A metal touches the edge of a thin sheet of electrons in gallium nitride, with sheet density $n_s$. Under reverse bias, electrons leave the metal through a barrier, modelled here as a triangle in a uniform field, without the image force. An electron can gain energy $E$ from heat, at the price of a Boltzmann factor $e^{-E/kT}$, and tunnel through whatever barrier remains, at the price of a factor $e^{-2S}$. Three ways of dividing the task are drawn.

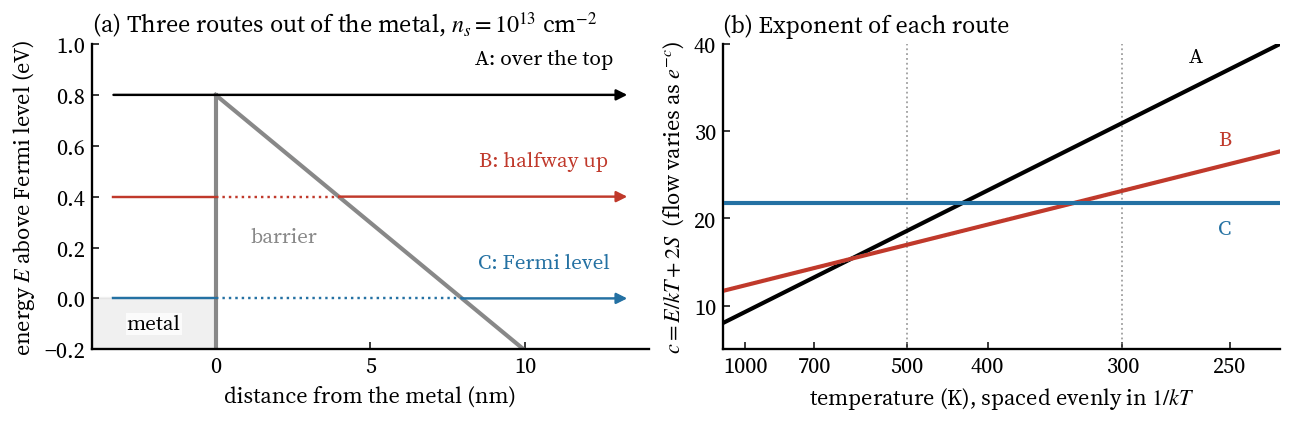

**Exercise**

Compare the routes by their exponents $c$ alone.

1. Over which temperatures does each route give the largest flow?
2. Find the temperature at which A and C are equally good. By what factor does B differ from them there?
3. Explain the result of part 2 from the shape of the barrier in panel (a). Under the barrier, the wave decays at a rate proportional to the square root of the barrier's height above the electron's energy, and $S$ is this rate summed along the dotted stretch.

**Solution**

**1.** The largest flow belongs to the lowest line in panel (b), and temperature rises to the left. Follow the lower edge of the three lines from the right. It changes colour twice, at about 330 K and about 600 K. Within the range drawn, C is best below 330 K, B between the two temperatures, and A above 600 K.

**2.** The black and blue lines cross at about 430 K, where $c\approx22$. Straight below the crossing, the red line lies lower by about 3. B therefore carries more than either of the others, by a factor of about $e^{3}\approx20$.

**3.** Route B needs half the thermal energy of A, so it pays half of A's thermal exponent: $22/2=11$.

For tunnelling, compare the dotted stretches of B and C. B's is half as long. The barrier above it is also half as high at every corresponding point, which slows the decay by $\sqrt2$. B's tunnelling exponent is thus smaller than C's by a factor $2\sqrt2$:

$$2S_B\approx\frac{22}{2\sqrt2}\approx7.8 .$$

Together, $c_B\approx11+7.8=18.8$, which is 3.2 below 22 and agrees with the reading.

The compromise wins because the two prices grow differently. Heat charges in proportion to the energy climbed, while tunnelling charges as the depth below the top to the power $3/2$. The deepest part of the tunnelling is the most expensive, so it pays to replace that part by heat first. If both prices were proportional to energy, all three lines in panel (b) would meet at a single point, and B would never be the sole winner.

Electrons can also leave at energies between those drawn. With all of them allowed, the best energy moves up gradually as the metal warms, instead of jumping from C to B to A.